\section*{Response of word-line delay to changes of drive and geometry}

A copper-strapped SRAM word line crosses 512 columns and is stepped by an ideal driver at one end. How do its slowest time constant and its half-level delay respond if we (a) drive both ends, (b) double the number of columns, (c) double the strap width, (d) raise the step height, or (e) give the driver a resistance? Each change starts from the same reference line.

\subsection*{Model}

We treat the word line as a uniform, continuous line with total series resistance $R$ and total capacitance $C$ to ground. The strap carries the current along the line, and the cell gates contribute capacitance. Both $R$ and $C$ are independent of voltage, and the model has no inductance, leakage or coupling to other lines. The line starts at zero volts, and the driver steps to $V=0.8$~V at $t=0$.

For $N$ columns of pitch $p$ and a strap of resistivity $\rho$, width $w$ and thickness $d$, we take
\begin{equation}
R=\frac{N\rho p}{wd},\qquad C=N\left(c_0+c_1\frac{w}{w_0}\right).
\label{eq:RC}
\end{equation}
Here $c_0$ is the capacitance per column that is independent of width, gates included, and $c_1$ is the part proportional to width, taken at the reference width $w_0$. The assumed parameters are $\rho=30$~$\Omega$\,nm, $p=500$~nm, $w_0=50$~nm, $d=100$~nm, $c_0=0.16$~fF and $c_1=0.04$~fF. All resistances, capacitances and times below are those of this model. The reference line, with $w=w_0$, has $R=1536$~$\Omega$, $C=102.4$~fF and $RC=157$~ps.

\subsection*{The reference line}

Let $s$ be the distance from the driver divided by the line length, $v$ the voltage and $i$ the current towards larger $s$. Ohm's law gives $Ri=-\partial v/\partial s$, and charge conservation gives $C\,\partial v/\partial t=-\partial i/\partial s$. With the scaled time $T=t/(RC)$ and the uncharged fraction $u=1-v/V$, these combine to
\begin{equation}
\frac{\partial u}{\partial T}=\frac{\partial^2u}{\partial s^2},\qquad u(s,0)=1.
\label{eq:diff}
\end{equation}
The ideal driver imposes $u=0$ at $s=0$, and the open end imposes $\partial u/\partial s=0$ at $s=1$.

The maximum principle for the diffusion equation gives $0\le u\le1$. The slope $\partial u/\partial s$ obeys the same equation, is non-negative at the driver, and vanishes at the open end and initially. It is therefore non-negative throughout, so the far end is the slowest point. Applied to the difference between $u$ and a later copy of itself, the principle also shows that $u$ falls with time. We define the half-level delay $t_h$ as the time at which $u=1/2$ at the slowest point.

The modes that meet both end conditions are $\sin(\theta_ns)$ with $\theta_n=(n+1/2)\pi$ for integer $n\ge0$, and they decay as $e^{-\theta_n^2T}$. Projecting the initial state on them gives amplitudes $2/\theta_n$, so at the far end
\begin{equation}
u(1,T)=\frac4\pi\sum_{n=0}^\infty\frac{(-1)^n}{2n+1}\,e^{-(2n+1)^2\pi^2T/4}.
\label{eq:far}
\end{equation}
The $n=0$ term sets the slowest time constant $\tau$, and solving $u(1,T)=1/2$ sets the delay:
\begin{equation}
\tau=\frac{4RC}{\pi^2},\qquad t_h=0.3787\,RC.
\label{eq:main}
\end{equation}
Numerical roots on this page use the first four modes of each series. The first mode alone gives $t_h\approx\tau\ln(8/\pi)=0.3788\,RC$.

\subsection*{Predictions by reasoning}

\paragraph{(a) Both ends driven.} Two ideal drivers step simultaneously. By mirror symmetry no current crosses the midpoint, so each half is a single-ended line with resistance $R/2$ and capacitance $C/2$. The slowest point moves to the midpoint, and Eq.~(\ref{eq:main}) makes both $\tau$ and $t_h$ fall by a factor of exactly four.

\paragraph{(b) Twice the columns.} Both $R$ and $C$ double, so both times rise fourfold. This cancels change (a): a line of 1024 columns driven at both ends has the same $\tau$ and $t_h$ as the reference line.

\paragraph{(c) Twice the strap width.} The resistance halves, while the capacitance grows by the factor $1+f$, where $f=c_1/(c_0+c_1)=0.20$. Both times are multiplied by $(1+f)/2=0.60$. They fall because $f<1$, but by less than half because $f>0$.

\paragraph{(d) A higher step.} The height $V$ is absent from Eq.~(\ref{eq:diff}) and its end conditions, so $\tau$ and $t_h$ stay unchanged. A fixed voltage, however, is reached sooner. Hold the target at the old half level, $V/2$, and raise the step to $V'=1.0$~V. The target becomes $u=1-(V/V')/2$, and the first mode of Eq.~(\ref{eq:far}) predicts a shift in arrival time of
\begin{equation}
\Delta t\approx-\tau\ln\left(2-\frac{V}{V'}\right)=-11.6~\mathrm{ps}.
\label{eq:shift}
\end{equation}

\paragraph{(e) A resistive driver.} An assumed resistance $R_d=500$~$\Omega$ now lies between the ideal source and the line. The drop across it, $V-v=R_di$, changes the condition at $s=0$ to
\begin{equation}
u=b\,\frac{\partial u}{\partial s},\qquad b=\frac{R_d}{R}=0.326.
\label{eq:robin}
\end{equation}
The driven end now lags the source, so by the maximum principle the whole line charges later.

To estimate the size, consider $M(s)=\int_0^\infty u\,dT$. Integrating Eq.~(\ref{eq:diff}) over time gives $M''=-1$, with $M(0)=bM'(0)$ and $M'(1)=0$. Hence $M=b+s-s^2/2$, and the mean far-end delay is
\begin{equation}
t_m=RC\,M(1)=\frac{RC}{2}+R_dC.
\label{eq:mean}
\end{equation}
Taking $t_h$ as proportional to $t_m$ for this estimate, we predict a rise by the factor $1+2b=1.65$.

If such a driver is placed at each end, each half has $t_m=RC/8+R_dC/2$. The wire term falls by four and the driver term by two. The predicted delay is then $(1+4b)/4=0.576$ times that of the reference line.

\subsection*{Calculation}

For (a), we solve Eq.~(\ref{eq:diff}) on the whole line with $u=0$ at both ends:
\begin{equation}
u(s,T)=\frac4\pi\sum_{m\ \mathrm{odd}}\frac{\sin(m\pi s)}{m}\,e^{-m^2\pi^2T}.
\label{eq:both}
\end{equation}
At $s=1/2$ this is Eq.~(\ref{eq:far}) with $T$ multiplied by four. Thus $\tau=RC/\pi^2$ and $t_h=0.0947\,RC$, as predicted.

For (b) and (c), we recompute $R$ and $C$ from Eq.~(\ref{eq:RC}) and insert them in Eq.~(\ref{eq:main}). For (d), solving Eq.~(\ref{eq:far}) for $u=0.60$ gives an arrival time of 47.9~ps. The shift is $-11.7$~ps, against $-11.6$~ps from Eq.~(\ref{eq:shift}).

For (e), the modes that meet the open-end condition are $\cos[\theta_n(1-s)]$. Equation~(\ref{eq:robin}) fixes the new $\theta_n$, one in each interval $(n\pi,\,n\pi+\pi/2)$, and projection of the initial state gives the amplitudes:
\begin{equation}
\theta_n\tan\theta_n=\frac1b,\qquad
u(1,T)=\sum_{n=0}^\infty\frac{4\sin\theta_n}{2\theta_n+\sin2\theta_n}\,e^{-\theta_n^2T}.
\label{eq:driver}
\end{equation}
The lowest root is $\theta_0=1.199$, and $\tau=RC/\theta_0^2$. With a resistive driver at each end, the same equations hold for each half, with $b$ replaced by $2b$ and $RC$ by $RC/4$. The lowest root is then $\phi_0=0.9957$, and $\tau=RC/(4\phi_0^2)$.

The last two columns of the table give $t_h$ divided by its reference value.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $\tau$ (ps) & $t_h$ (ps) & Predicted & Calculated\\
\hline
Reference line & 63.7 & 59.6 & 1 & 1\\
(a) Both ends driven & 15.9 & 14.9 & 1/4 & 0.250\\
(b) 1024 columns & 255 & 238 & 4 & 4\\
(c) Double width & 38.2 & 35.7 & 0.600 & 0.600\\
(d) Higher step & 63.7 & 59.6 & 1 & 1\\
(e) Resistive driver, one end & 109 & 96.9 & 1.65 & 1.63\\
(e) Resistive drivers, both ends & 39.7 & 33.2 & 0.576 & 0.558\\
\hline
\end{tabular}
\end{center}

The estimate from Eq.~(\ref{eq:mean}) exceeds the calculated half-level delay by 1.5\,\% with one resistive driver and by 3.2\,\% with two.

\subsection*{The gain from a second resistive driver}

Let $G$ be the factor by which the second driver reduces $\tau$. Since $\phi_0\tan\phi_0=(\theta_0\tan\theta_0)/2$,
\begin{equation}
G=\frac{4\phi_0^2}{\theta_0^2}=2\,\frac{(\tan\theta_0)/\theta_0}{(\tan\phi_0)/\phi_0}.
\label{eq:gain}
\end{equation}
The function $\theta\tan\theta$ increases on $(0,\pi/2)$, so $\phi_0<\theta_0$ and the first form gives $G<4$. The function $(\tan\theta)/\theta$ also increases there, so the second form gives $G>2$. For any finite $R_d>0$ the gain in time constant therefore lies between two and four. With $R_d=500$~$\Omega$, the second driver divides the model line's slowest time constant by 2.76 and its half-level delay by 2.92.

How does the gain from a second driver change as the drivers become more resistive? The plot shows $G$ and the corresponding ratio of half-level delays against $R_d$, with the line held at its reference resistance $R=1536$~$\Omega$. Both are close to four for $R_d\ll R$, where the wire sets the delay, and fall towards two as the driver takes over, with the gain in half-level delay slightly the larger.

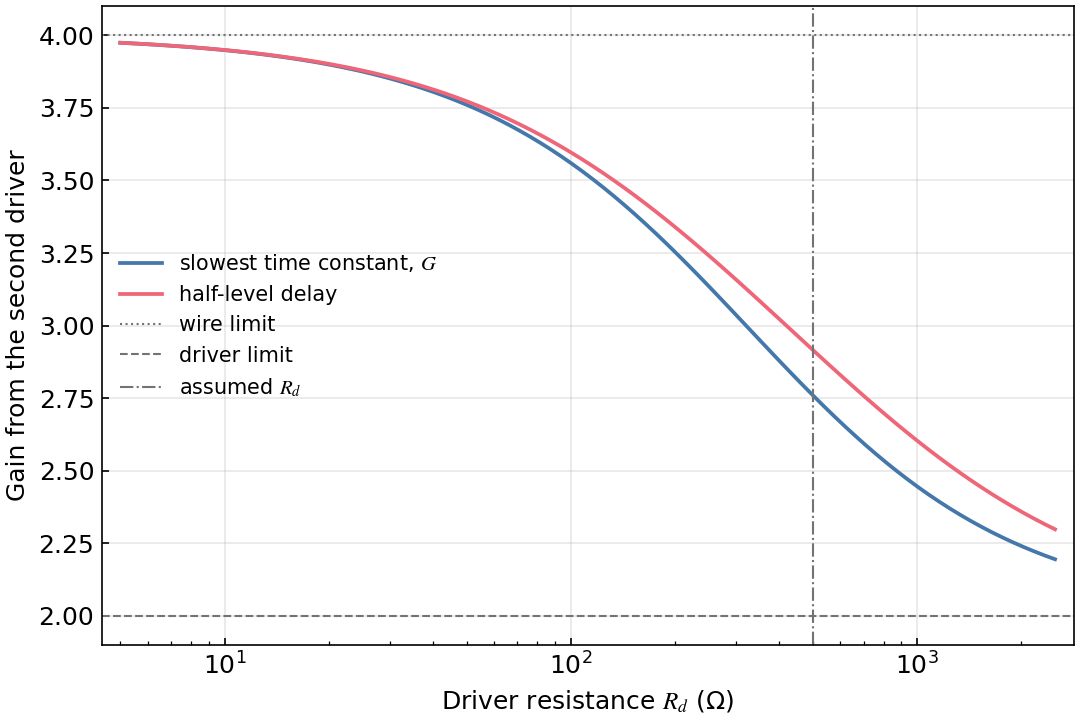

